\section*{Flux-independent saturation of $P_b$ centres under atomic hydrogen}

A $P_b$ centre is a silicon atom at the Si/SiO$_2$ interface with an unsatisfied (dangling) bond. Atomic hydrogen acts on it in two opposite ways:
\begin{equation}
P_b + \mathrm{H} \xrightarrow{\;k_1\;} P_b\mathrm{H},
\qquad
P_b\mathrm{H} + \mathrm{H} \xrightarrow{\;k_2\;} P_b + \mathrm{H_2}.
\label{eq:reactions}
\end{equation}
The first step passivates the bond. The second strips the hydrogen off again and leaves the bond bare. The problems below show that the bare fraction settles at $k_2/(k_1+k_2)$ whatever the hydrogen density, while the density sets how fast it gets there.

\textbf{Premises and conventions.}
\begin{itemize}
\item All sites are alike and independent. Their number per area, $N_0$, is fixed, and each is either bare or passivated.
\item $f$ is the bare fraction, so $1-f$ is the passivated fraction. Its starting value is $f_0$.
\item $n=[\mathrm{H}]$ is the volume density of atomic hydrogen at the interface. The rate constants $k_1,k_2>0$ are volumes per time, so $k_1n$ and $k_2n$ are rates per site.
\item The temperature is held fixed when $n$ changes, so $k_1$ and $k_2$ stay fixed too.
\item Up to Problem 4, the two steps in \eqref{eq:reactions} are the whole chemistry.
\end{itemize}

\subsection*{Problem 1: the rate equation}

Write the equation of motion for $f$.

\textbf{Solution.} Bare sites are lost at the rate $k_1n$ per bare site and gained at the rate $k_2n$ per passivated site. Hence
\begin{equation}
\frac{df}{dt} = -k_1 n f + k_2 n (1-f).
\label{eq:rate}
\end{equation}
Both terms carry one factor of $n$, because each step uses one arriving hydrogen atom.

\subsection*{Problem 2: the plateau}

Find the value of $f$ at which \eqref{eq:rate} stands still for $n>0$. How does it depend on the hydrogen flux?

\textbf{Solution.} Set the right-hand side to zero and divide by $n$. This gives $k_1 f = k_2(1-f)$, so
\begin{equation}
f_\infty = \frac{k_2}{k_1+k_2}.
\label{eq:plateau}
\end{equation}
The density has cancelled. If the flux $F$ to the interface is proportional to $n$, then $F$ cancels as well. The plateau depends on the rate constants through their ratio alone, since $f_\infty = 1/(1+k_1/k_2)$.

\subsection*{Problem 3: the approach, with a varying supply}

Solve \eqref{eq:rate} for a density $n(t)\ge 0$ that may change with time. Then specialise to constant $n$.

\textbf{Solution.} Let $K=k_1+k_2$. Collecting the terms in $f$ turns \eqref{eq:rate} into
\begin{equation}
\frac{df}{dt} = -K\,n(t)\,\bigl(f-f_\infty\bigr).
\label{eq:relax}
\end{equation}
Define the dose
\begin{equation}
\Phi(t)=\int_0^t n(t')\,dt',
\qquad \frac{d\Phi}{dt}=n(t).
\end{equation}
By \eqref{eq:relax}, the product $(f-f_\infty)\,e^{K\Phi}$ has zero time derivative. It therefore keeps its initial value $f_0-f_\infty$, and
\begin{equation}
f = f_\infty + (f_0-f_\infty)\,e^{-K\Phi}.
\label{eq:dose}
\end{equation}
For constant $n$ the dose is $\Phi=nt$, and the approach is exponential with the rate
\begin{equation}
\frac{1}{\tau} = (k_1+k_2)\,n .
\label{eq:tau}
\end{equation}

Three consequences follow.
\begin{itemize}
\item Runs with different histories $n(t)$ but the same $f_0$ fall on one curve when $f$ is plotted against $\Phi$.
\item Hydrogen lowers $f$ if $f_0>f_\infty$ and raises it if $f_0<f_\infty$. A fully passivated interface, $f_0=0$, thus gains bare bonds.
\item The plateau gives the ratio of the rate constants, and the decay with dose gives their sum. Together they yield $k_2=f_\infty K$ and $k_1=(1-f_\infty)K$.
\end{itemize}

\subsection*{Problem 4: what goes on at the plateau}

For constant $n$, find the mean times a site spends bare and passivated. Recover \eqref{eq:plateau} from them, and find the rate $R$ per area at which H$_2$ forms at the plateau.

\textbf{Solution.} A site that is bare at time zero has not yet reacted at time $t$ with probability $e^{-k_1nt}$. Its mean bare time is the integral of this probability, and the passivated time follows in the same way:
\begin{equation}
t_{\mathrm{bare}}=\int_0^\infty e^{-k_1nt}\,dt=\frac{1}{k_1n},
\qquad
t_{\mathrm{pass}}=\frac{1}{k_2n}.
\end{equation}
The long-run bare fraction is the bare share of one cycle:
\begin{equation}
\frac{t_{\mathrm{bare}}}{t_{\mathrm{bare}}+t_{\mathrm{pass}}}
=\frac{1/k_1}{1/k_1+1/k_2}=\frac{k_2}{k_1+k_2}.
\end{equation}
More hydrogen shortens both times by the same factor, so their shares stay put.

Each cycle releases one H$_2$ molecule, which gives
\begin{equation}
R=\frac{N_0}{t_{\mathrm{bare}}+t_{\mathrm{pass}}}
=\frac{k_1k_2}{k_1+k_2}\,n\,N_0 .
\label{eq:turnover}
\end{equation}
The interface consumes atomic hydrogen at the rate $2R$. The plateau is a steady state with a throughput proportional to $n$, even though $f_\infty$ does not contain $n$.

\subsection*{Problem 5: a step that needs no arriving hydrogen}

Add thermal dissociation, $P_b\mathrm{H}\to P_b+\mathrm{H}$, with rate $k_d$ per passivated site. Keep $n$ constant; the released atoms do not alter it. What happens to the plateau?

\textbf{Solution.} The rate at which passivated sites become bare is now $k_2n+k_d$:
\begin{equation}
\frac{df}{dt}=-k_1nf+(k_2n+k_d)(1-f).
\end{equation}
The stationary value and its distance from \eqref{eq:plateau} are
\begin{equation}
f_s=\frac{k_2n+k_d}{Kn+k_d},
\qquad
f_s-f_\infty=\frac{k_1k_d}{K\,(Kn+k_d)} .
\label{eq:shift}
\end{equation}
The approach rate becomes $Kn+k_d$. The plateau now depends on $n$: it lies above $f_\infty$ and falls towards it as $n$ grows. Since $k_1<K$, the shift is smaller than $k_d/(Kn)$. That ratio is the quantity to check before using \eqref{eq:plateau}.

\subsection*{Problem 6: Si(100)/SiO$_2$ at 200 $^\circ$C}

A model Si(100)/SiO$_2$ interface is exposed to atomic hydrogen at 200 $^\circ$C, that is, $T=$ 200 K $+$ 273.15 K $=$ 473.15 K. Two runs have constant densities $n_A=$ 10¹² cm$^{-3}$ and $n_B=$ 10¹³ cm$^{-3}$ at the interface. Take one kind of site, with these assumed parameters:
\begin{itemize}
\item site density $N_0=$ 10¹² cm$^{-2}$;
\item rate constants $k_i=A\,e^{-E_i/k_BT}$ with a common prefactor $A=$ 10⁻¹⁴ cm$^3$/s and barriers $E_1=$ 0.10 eV and $E_2=$ 0.15 eV;
\item dissociation rate $k_d=\nu\,e^{-E_d/k_BT}$ with $\nu=$ 10¹³ s$^{-1}$ and $E_d=$ 2.8 eV.
\end{itemize}
Find the plateau and the time needed to come within $\delta=$ 0.01 of it, starting from all sites bare and from all sites passivated.

\textbf{Solution.} \emph{Rate constants.} The assumed parameters give $k_1=$ 8.61 × 10⁻¹⁶ cm$^3$/s and $k_2=$ 2.53 × 10⁻¹⁶ cm$^3$/s.

\emph{Check on dissociation.} At the lower density, $k_d/(Kn_A)=$ 1.3 × 10⁻¹⁴. By \eqref{eq:shift} this bounds the shift of the plateau, and it is also the relative change of the approach rate. Both are far below $\delta$, and at $n_B$ the ratio is smaller still. The rest of the solution therefore sets $k_d=0$.

\emph{Plateau.} With a common prefactor, \eqref{eq:plateau} becomes
\begin{equation}
f_\infty=\frac{1}{1+e^{(E_2-E_1)/k_BT}} ,
\end{equation}
which gives $f_\infty=$ 0.227 for both runs. The bare-site density at the plateau is $N_0f_\infty=$ 2.27 × 10¹¹ cm$^{-2}$. An initially passivated interface gains this many bare bonds. An initially bare one loses $N_0(1-f_\infty)=$ 7.73 × 10¹¹ cm$^{-2}$.

\emph{Times.} Setting $|f-f_\infty|=\delta$ in \eqref{eq:dose} with $\Phi=nt$ gives
\begin{equation}
t_\delta=\frac{1}{Kn}\,\ln\frac{|f_0-f_\infty|}{\delta},
\qquad |f_0-f_\infty|>\delta .
\end{equation}
The condition holds for both starting states. The table also lists $\tau$ from \eqref{eq:tau} and $R$ from \eqref{eq:turnover}.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Run A & Run B \\
\hline
$f_\infty$ & 0.227 & 0.227 \\
$\tau$ (s) & 898 & 89.8 \\
$t_\delta$ from $f_0=1$ (s) & 3910 & 391 \\
$t_\delta$ from $f_0=0$ (s) & 2800 & 280 \\
$R$ (cm$^{-2}$ s$^{-1}$) & 1.95 × 10⁸ & 1.95 × 10⁹ \\
\hline
\end{tabular}
\end{center}

The passivated interface arrives sooner than the bare one because it starts closer to the plateau. Going from run A to run B divides every time by $n_B/n_A$ and multiplies the H$_2$ production by the same factor. The final bare fraction stays where it was: in this model, a stronger hydrogen supply at fixed temperature speeds up the approach but passivates no larger share of the sites.

All four curves end on the same plateau, $f_\infty=$ 0.227, whether the sites start bare or passivated. Plotted is the bare fraction $f$ from \eqref{eq:dose} against time on a logarithmic axis, at 200 $^\circ$C and with $k_d=0$, for the constant densities $n_A=$ 10¹² cm$^{-3}$ and $n_B=$ 10¹³ cm$^{-3}$. For each starting state, the curve of run B has the shape of that of run A, shifted to times shorter by the factor 10.

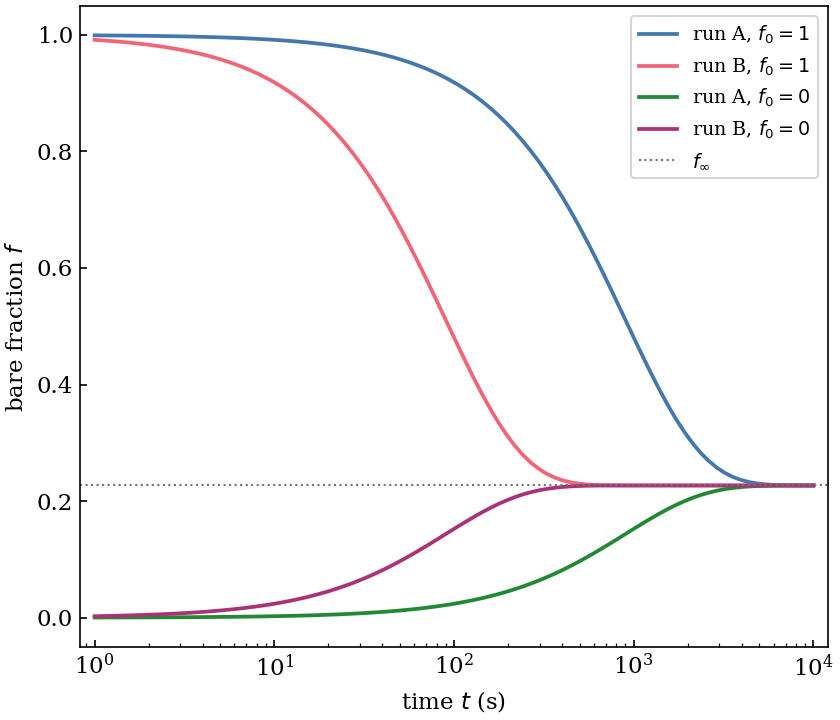

